# Energy loss and the exit barrier: Cr⁺ and ArC⁺ in hydrogen

## What I want to show

An ion of mass $M$ enters a collision cell with kinetic energy $E_0$ and meets gas particles of mass $m$. All energies are laboratory kinetic energies. My premises are:

- each gas particle is at rest before it is struck;
- each collision is elastic and involves one ion and one gas particle;
- in the centre-of-mass frame the outgoing direction is isotropic, whatever happened in earlier collisions;
- no field changes the ion's kinetic energy between collisions;
- the number of collisions $n$ is fixed, and fixing it does not bias the scattering directions.

The claim is

$$\langle E_n\rangle=E_0 f^n,\qquad f=\frac{M^2+m^2}{(M+m)^2}.$$

For $^{52}$Cr$^+$ and $^{40}$Ar$^{12}$C$^+$ I use the common nominal mass $M=$ 52 amu, and for H$_2$ I use $m=$ 2.016 amu. I treat all three as particles without internal excitation, and I exclude reactions.

## Route A: velocities in the centre-of-mass frame

Let the ion's velocity before a collision be $\mathbf v$. The centre of mass moves at

$$\mathbf V=\frac{M}{M+m}\,\mathbf v .$$

In the frame moving with $\mathbf V$, the ion's velocity is $\mathbf v-\mathbf V=m\mathbf v/(M+m)$. An elastic collision keeps its magnitude and changes its direction to a unit vector $\mathbf u$. Back in the laboratory,

$$\mathbf v'=\frac{M}{M+m}\,\mathbf v+\frac{m}{M+m}\,v\,\mathbf u .$$

I square this and write $\chi$ for the angle between $\mathbf u$ and $\mathbf v$:

$$\frac{E'}{E}=\frac{v'^2}{v^2}=\frac{M^2+m^2+2Mm\cos\chi}{(M+m)^2}.$$

For isotropic scattering,

$$\langle\cos\chi\rangle=\frac12\int_0^\pi\cos\chi\,\sin\chi\,d\chi=0,$$

so the mean energy after one collision, for a given energy before it, is $fE$.

Now I go from one collision to many. Given the history up to collision $n-1$, the mean of $E_n$ is $fE_{n-1}$. Averaging over the histories gives

$$\langle E_n\rangle=f\,\langle E_{n-1}\rangle .$$

With $\langle E_0\rangle=E_0$, induction gives $\langle E_n\rangle=E_0f^n$. This completes the first derivation.

## Route B: impulses on hard spheres, then the whole distribution

This time I stay in the laboratory and follow the gas particle's recoil. Let ion and gas particle be smooth hard spheres whose centres are a distance $d$ apart at contact. For impact parameter $b$, the line of centres makes an angle $\beta$ with $\mathbf v$, where $\sin\beta=b/d$.

The impulse $J$ acts along the line of centres. The gas particle leaves with momentum $J$, and energy conservation reads

$$\frac{Mv^2}{2}=\frac{M^2v^2-2MvJ\cos\beta+J^2}{2M}+\frac{J^2}{2m}.$$

The nonzero root is

$$J=\frac{2Mm}{M+m}\,v\cos\beta .$$

The ion loses the recoil energy $J^2/(2m)$. As a fraction of $E=Mv^2/2$ this is

$$\frac{E-E'}{E}=\frac{4Mm}{(M+m)^2}\cos^2\beta=(1-\alpha)\cos^2\beta,\qquad \alpha=\left(\frac{M-m}{M+m}\right)^2 .$$

Impact points are uniform over the disc of radius $d$, so $b^2/d^2$ is uniform between 0 and 1. So is $\cos^2\beta=1-b^2/d^2$. Hence the energy ratio $x=E'/E$ is uniform between $\alpha$ and 1.

I must check that hard spheres satisfy the isotropy premise. The impulse reverses the component of the relative velocity along the line of centres and leaves the rest unchanged. Therefore $\cos\chi=1-2\cos^2\beta$, which is uniform between $-1$ and 1. The azimuth is uniform by symmetry, so the scattering is isotropic. Since $\mathbf u$ fixes the final ion velocity, any other elastic isotropic scatterer gives the same distribution of $x$.

For many collisions I use the logarithmic loss $Y_n=\ln(E_0/E_n)$, a sum of $n$ independent terms $-\ln x$. Take $M\ne m$ and put $\lambda=-\ln\alpha$. One term has density $e^{-y}/(1-\alpha)$ on $0<y<\lambda$, so for $s\ge0$

$$\left\langle e^{-sY_n}\right\rangle=\left[\int_0^\lambda\frac{e^{-(1+s)y}}{1-\alpha}\,dy\right]^n=\left[\frac{1-\alpha^{1+s}}{(1-\alpha)(1+s)}\right]^n .$$

Because $E_n=E_0e^{-Y_n}$, the mean energy is the case $s=1$:

$$\langle E_n\rangle=E_0\left(\frac{1+\alpha}{2}\right)^n
=E_0\left[\frac{M^2+m^2}{(M+m)^2}\right]^n .$$

The last step uses $(M+m)^2+(M-m)^2=2(M^2+m^2)$. For $M=m$ the ratio $x$ is uniform between 0 and 1, its mean is $1/2$, and independence gives the same law. This completes the second derivation.

## What the barrier does

I model the exit barrier as a threshold on total kinetic energy: an ion passes if $E_n>E_b$, with $0<E_b<E_0$. The mean alone does not give the passing fraction, but Route B does.

I expand the $n$th power above with the binomial theorem and invert the Laplace transform term by term. For $n\ge2$ the density of $Y_n$ is

$$g_n(y)=\frac{e^{-y}}{(1-\alpha)^n(n-1)!}\sum_{k=0}^{n}(-1)^k\binom nk\,[\max(y-k\lambda,0)]^{n-1}.$$

The passing fraction is therefore

$$P_n=\int_0^{\ln(E_0/E_b)}g_n(y)\,dy .$$

Let Cr$^+$ make $n_1$ collisions and ArC$^+$ make $n_2>n_1$. At equal mass and equal $E_0$, the first $n_1$ energy ratios have the same joint distribution for both species. The further ratios of ArC$^+$ cannot exceed 1, so $P_{n_2}\le P_{n_1}$.

The inequality is strict when $\alpha^{n_2}E_0<E_b<E_0$. To see this, choose the first $n_1$ ratios so that their product lies just above the larger of $E_b/E_0$ and $\alpha^{n_1}$, and choose the remaining ratios near $\alpha$. Such histories have positive probability. They clear the threshold after $n_1$ collisions and fall below it after $n_2$.

The barrier thus transmits a smaller fraction of the species with more collisions. It does not stop that species completely: ratios close enough to 1 in every collision also have positive probability, and those ions keep $E_n>E_b$.

## Numbers for the model

I set $E_0=$ 20 eV and $E_b=$ 8 eV. The collision numbers are assumed: $n_1=$ 10 for Cr$^+$ and $n_2=$ 16 for ArC$^+$. The masses give $f=$ 0.9281 and $\alpha=$ 0.8563.

| Ion | Assumed collisions | Mean energy (eV) | Passing fraction |
|---|---:|---:|---:|
| Cr$^+$ | 10 | 9.49 | 0.869 |
| ArC$^+$ | 16 | 6.07 | 0.0507 |

The threshold lies between the two mean energies. The ratio of the passing fractions, Cr$^+$ to ArC$^+$, is 17.1. These results belong to the model with its assumed collision numbers.

Most of the Cr$^+$ distribution lies above the threshold and most of the ArC$^+$ distribution lies below it, but the two overlap. The curves are the probability densities of the final energy $E_n$ after 10 collisions for Cr$^+$ and 16 for ArC$^+$, with $E_0=$ 20 eV, $M=$ 52 amu and $m=$ 2.016 amu for both. The area under each curve to the right of $E_b=$ 8 eV is the passing fraction.

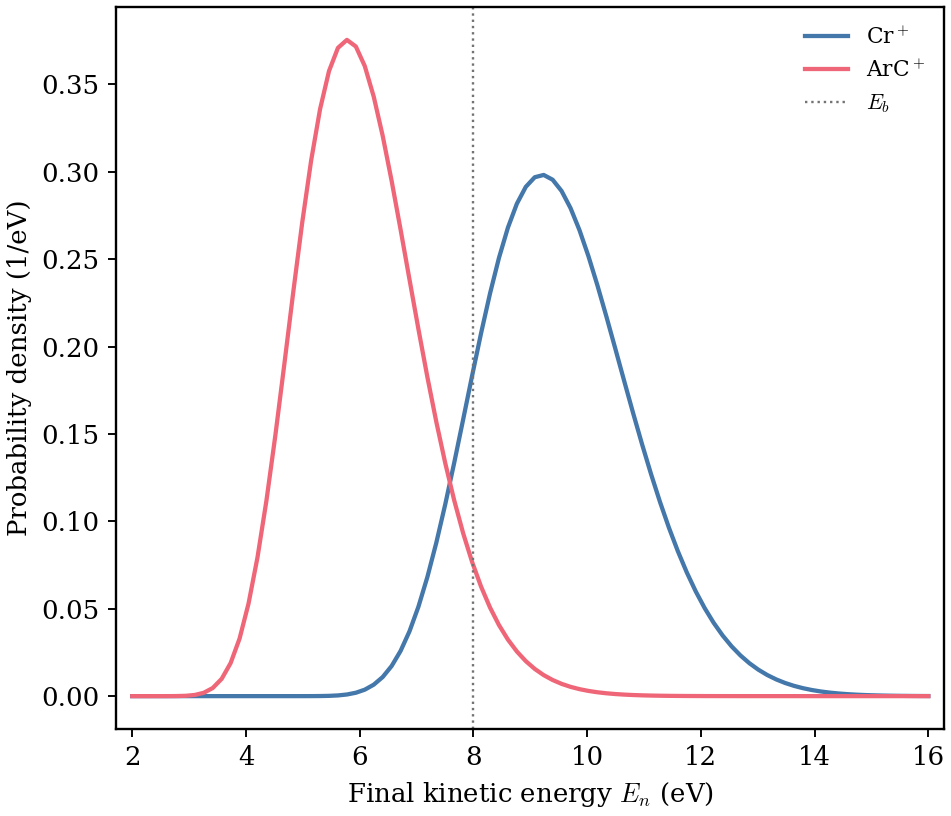

## What each route assumes

Both routes use the gas at rest, elastic two-body collisions, no work by fields between collisions, and a fixed $n$ that does not bias the scattering.

**Route A** uses isotropy through one property: $\langle\cos\chi\rangle=0$ for every given history. The law for the mean therefore also holds for anisotropic elastic scattering with that property. The route needs no interaction model and no independence of successive energy ratios, but it yields the mean alone.

**Route B** uses hard spheres with uniformly distributed impact points, and carries over to other isotropic scatterers because they share the same distribution of $\cos\chi$. It also needs independent energy ratios in successive collisions. In return it gives the full energy distribution, and with it the fraction that crosses the barrier.